Question: Is there a conserved spin operator for a free Dirac electron?

I am looking at a longitudinally polarised electron of total energy 1 GeV. Its helicity is conserved, but the transverse components of Σ/2 do not commute with the Dirac Hamiltonian. If I keep just the part of Σ/2 that does not mix positive and negative energies, I get a conserved operator, but its transverse eigenvalues are ±2.55 × 10⁻⁴ instead of ±1/2.

Is there a vector operator that is conserved, obeys the SU(2) algebra and has eigenvalues ±1/2 along every axis? Is it unique? I would like to see two independent derivations and what each one assumes.

Answer

There are two such operators, the Foldy–Wouthuysen spin and the Pryce spin, and they act identically on your electron. The first route below constructs them by diagonalising the Hamiltonian. The second finds them by solving the algebraic conditions, and shows under which premises there are no others.

Conventions

Set ħ = c = 1 and take the free one-particle Dirac theory with mass m > 0. In the momentum representation p is an ordinary vector and x = i∇, with the gradient taken with respect to p. Write k = |p|, n = p/k and E = √(k² + m²), and take k > 0.

In 2×2 blocks, β = diag(1, −1), Σ = diag(σ, σ) and α = γ₅Σ, where γ₅ has unit blocks off the diagonal and zero blocks on it. Thus β and γ₅ anticommute with each other and commute with Σ. The Hamiltonian and the conserved total angular momentum are

H = α·p + βm,   J = x×p + Σ/2.

Since H² = E² and H is traceless, the sign of the energy, Λ = H/E, has eigenvalues +1 and −1, each twice. Any operator A splits into an even part A_even = (A + ΛAΛ)/2, which commutes with Λ, and an odd part A_odd = A − A_even, which anticommutes with it.

For a vector V write V∥ = n(n·V) and V⊥ = V − V∥. The product rule of the Pauli matrices gives

Σ⊥(Σ·n) = −(Σ·n)Σ⊥ = −iΣ×n.   (1)

The result

The operators

S_FW = Σ/2 − iβ(α×p)/(2E) − p×(Σ×p)/(2E(E + m)),   (2)

S_P = βΣ/2 + (1 − β)p(Σ·p)/(2k²)   (3)

both commute with H, obey [S₁, S₂] = iS₃ and its cyclic permutations, and have eigenvalues ±1/2 along every axis. They agree on positive-energy states. Moreover S_FW = J − X×p, where

X = x + iβα⊥/(2E) + imβα∥/(2E²) − Σ×p/(2E(E + m))   (4)

is the Newton–Wigner position operator. The operator you tried is

(Σ/2)_even = Σ∥/2 + (m/E)(S_FW)⊥,   (5)

so its transverse eigenvalues are ±m/(2E).

Because p×(Σ×p) = k²Σ⊥ and k² = (E − m)(E + m), equations (2) and (3) are equivalent to

S_FW = Σ∥/2 + (mΣ⊥ − iβα×p)/(2E),   (6)

S_P = Σ∥/2 + βΣ⊥/2.   (7)

Each route arrives at these two forms.

Route 1: diagonalise H and transform back

Define B = βα·n. It is anti-Hermitian, squares to −1 and anticommutes with β. With cos θ = m/E and sin θ = k/E, the matrix

U = exp(Bθ/2) = cos(θ/2) + B sin(θ/2) = (E + m + βα·p)/√(2E(E + m))

is unitary and satisfies βU = U†β. Then H = Eβ(cos θ + B sin θ) = EβU² = EU†βU, that is,

UHU† = βE.

In this representation the upper block has positive energy, the lower block has negative energy, and every block-diagonal matrix function of p is conserved.

The first such choice is Σ/2. For a second, take the unitary matrix W = diag(1, σ·n). Since (σ·n)σ(σ·n) = σ∥ − σ⊥,

W†(Σ/2)W = Σ∥/2 + βΣ⊥/2.

Both choices commute with βE, and both have the algebra and the eigenvalues of σ/2. A unitary transformation preserves commutators and eigenvalues, so the operators transformed back with U are conserved SU(2) spins with eigenvalues ±1/2.

By (1), Σ∥ commutes with B and Σ⊥ anticommutes with it. Hence Σ∥ is unchanged, while

U†Σ⊥U = Σ⊥U² = Σ⊥(m + βα·p)/E = (mΣ⊥ − iβα×p)/E.

So U†(Σ/2)U is (6). In the second choice β and Σ⊥ each anticommute with B, so their product commutes with U. That operator is unchanged by the transformation, and it is (7).

The difference of the two is

U(S_FW − S_P)U† = (1 − β)Σ⊥/2.

It vanishes on the upper block, so the two spins agree on positive-energy states.

For the position, define X = U†xU = x + iU†∇U. Use ∇θ = mn/E², ∇B = βα⊥/k and Bβα⊥ = −iΣ×n, the last from (1). These give

U†∇U = mβα∥/(2E²) + βα⊥ sin θ/(2k) + i(Σ×n)(1 − cos θ)/(2k).

Inserting sin θ and cos θ yields (4). The matrix U is a rotational scalar, so it commutes with J, and it commutes with p. Therefore

J = U†(x×p + Σ/2)U = X×p + S_FW.

Finally, carry the original Σ⊥ into the diagonal representation, where Λ becomes β:

UΣ⊥U† = Σ⊥ cos θ − Σ⊥B sin θ.

The first term commutes with β and the second anticommutes with it. The even part is therefore (m/E)Σ⊥, and Σ∥ is even as it stands. Halving and transforming back gives (5).

Route 2: solve the algebraic conditions

Choose right-handed axes with the third along n, and define

τ₁ = βΣ₁,   τ₂ = βΣ₂,   τ₃ = Σ₃,

or, as a vector, τ = Σ∥ + βΣ⊥. All three commute with β. They also commute with α·p = kγ₅Σ₃: for τ₁ and τ₂, the sign from passing β through γ₅ cancels the sign from passing Σ₁ or Σ₂ through Σ₃. So they commute with H. Direct multiplication shows that each squares to 1 and that τ₁τ₂ = iτ₃ = −τ₂τ₁, with its cyclic permutations.

Thus the τ's act as Pauli matrices within each two-dimensional energy eigenspace, and together with 1 they span all matrices on that space. Every conserved Hermitian matrix is consequently a combination of 1, τ₁, τ₂ and τ₃, with real coefficients that may depend on Λ.

Now require S to be a vector under the rotations generated by J. Rotations about n leave p fixed, leave 1 and τ₃ unchanged, and turn τ₁ and τ₂ into each other. The longitudinal part of S must then be built from 1 and τ₃, and the transverse part from τ⊥ and n×τ:

S = aτ∥/2 + bτ⊥/2 + f n×τ + g n.

The remaining rotations make a, b, f and g functions of k and Λ alone.

Require also that S be an axial vector: βS(−p)β = S(p). This operation leaves Λ and τ unchanged and reverses n, so f = g = 0. The SU(2) relations then reduce to

b² = a,   ab = b.   (8)

On each energy eigenspace, either a = b = 0, or a = 1 and b = ±1. Exclude the zero solution and take b to be continuous for k > 0, so that it is a constant sign on each branch of the energy.

As k → 0, positive-energy states become eigenstates of β with eigenvalue +1. Demanding S → Σ/2 on them fixes b = +1 for positive energy. The sign for negative energy is free, which leaves two solutions:

b = 1:   S = Σ∥/2 + βΣ⊥/2,

b = Λ:   S = Σ∥/2 + βΣ⊥Λ/2.

The first is (7). The second is (6), because (1) gives

βΣ⊥H = mΣ⊥ − iβα×p.

For Λ = +1 they coincide, and for Λ = −1 their transverse parts are opposite. In both cases the components of 2S obey the Pauli product rule. Along any axis 2S therefore squares to 1 and is traceless, so S has eigenvalues ±1/2.

For the even part, note that Σ⊥ anticommutes with α·p and commutes with β. Hence HΣ⊥ + Σ⊥H = 2mβΣ⊥. Multiplying on the right by H/E² gives

ΛΣ⊥Λ + Σ⊥ = (2m/E)βΣ⊥Λ,

which, with Σ∥ even, is (5). Your operator thus has a = 1 and b = Λm/E. It violates b² = a for every k > 0, so it does not obey SU(2).

For the position, use ∇Λ = α/E − Hp/E³ and Hα = p + iΣ×p + mβα to find

x_even = x + (i/2)Λ∇Λ = x + (imβα − Σ×p)/(2E²).

Both J and p are even, so J = x_even×p + (Σ/2)_even. With (5),

J − S_FW = x_even×p − (1 − m/E)(S_FW)⊥.

Any vector obeys (V×p)×p = −k²V⊥, so the right side equals X×p with

X = x_even + S_FW×p/(E(E + m)).

From (6), S_FW×p = (mΣ×p + ik²βα⊥)/(2E). Inserting this reproduces (4).

What each route assumes

Both assume the free Hamiltonian, m > 0 and k > 0. Both treat p as an ordinary vector that commutes with H.

Route 1 assumes a particular diagonalising matrix. Multiplying U on the left by any block-diagonal unitary matrix diagonalises H equally well, and WU is the choice that gives S_P. This route therefore proves existence and leaves uniqueness open. In return it shows that the components of X commute with each other and are canonically conjugate to p, since X is unitarily equivalent to x. It also gives dX/dt = U†(βp/E)U = Λp/E, a constant velocity without Zitterbewegung.

Route 2 needs no diagonalising matrix. It assumes that S is a Hermitian matrix function of p, an axial vector, nonzero on both energy branches, continuous for k > 0, and equal to Σ/2 for positive energy in the rest limit. Under these premises the two solutions are the complete list. The relation S_FW = J − X×p fixes X up to a vector along p, and this route chooses to add no such vector to x_even.

One more premise singles out S_FW: that the rest limit be Σ/2 for negative energy too. On those states S_P tends to (Σ∥ − Σ⊥)/2, which depends on the direction from which p approaches zero.

Your electron

With E = 1 GeV and m = 0.511 MeV, the ratio m/E is 5.11 × 10⁻⁴. Take p along the third axis. The positive-energy state of helicity +1/2 is the column

ψ = (√((E + m)/(2E)), 0, √((E − m)/(2E)), 0).

The third components of Σ/2, its even part, S_FW and S_P all give +1/2 on ψ. Their first components anticommute with Σ₃ and so have zero mean. For S_FW and S_P the transverse outcomes are ±1/2, each with probability 1/2. For the even part they are ±m/(2E) = ±2.55 × 10⁻⁴, as you found.

The rest of Σ₁/2 is its odd part O. Taking the even part of (Σ₁/2)² = 1/4 gives

m²/(4E²) + O² = 1/4,   so   O² = k²/(4E²).

Because O anticommutes with H, it evolves as O(t) = O exp(−2iHt). This is the Zitterbewegung of the spin, with angular frequency 2E/ħ = 3.04 × 10²⁴ s⁻¹. The operator O maps ψ to a negative-energy state, so its mean in ψ is zero.

The even and odd parts of Σ₁/2 trade places at k = m, while the transverse eigenvalues of S_FW and S_P stay at ±1/2 for every momentum. The figure shows the positive eigenvalue of each operator against k on logarithmic axes, with m = 0.511 MeV. The even part is close to a true spin only for k ≪ m; for k ≫ m it falls as m/(2k), reaching 2.55 × 10⁻⁴ for your electron, where Σ₁/2 is almost entirely odd.

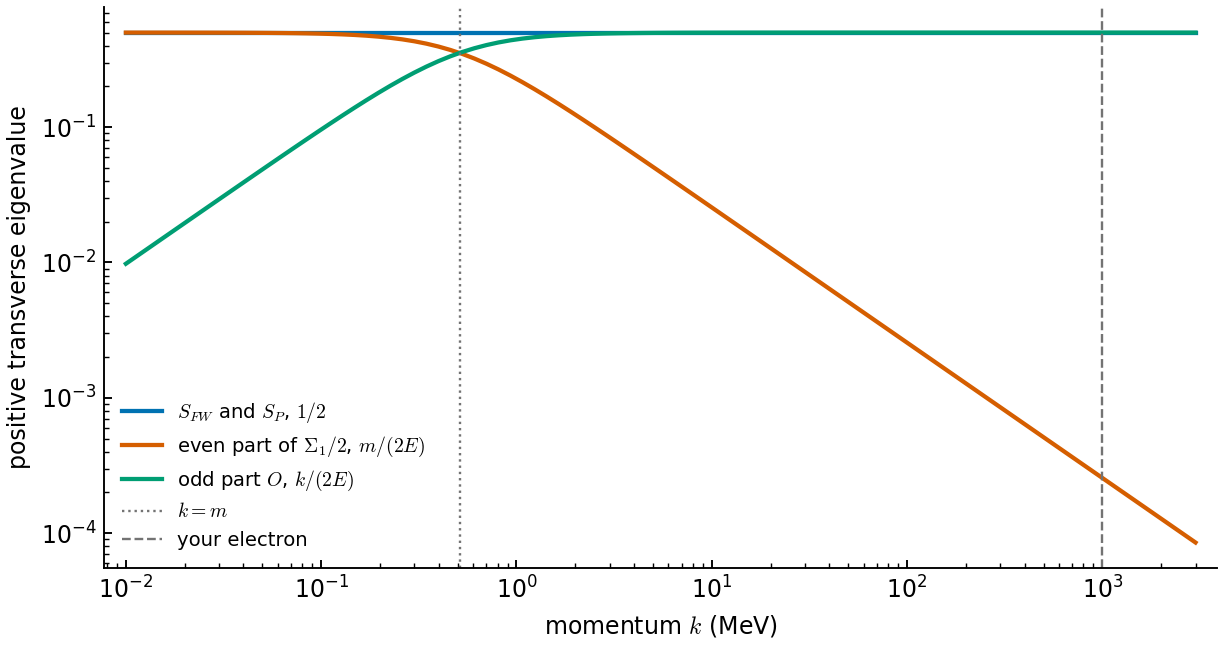

Projecting ψ onto an eigenspace of Σ₁ gives the normalised state (1 ± Σ₁)ψ/√2. Its negative-energy part is ±√2 Oψ, with weight k²/(2E²) = 0.49999987. Projecting ψ onto an eigenspace of a transverse component of S_FW or S_P gives a state of purely positive energy, because both commute with Λ.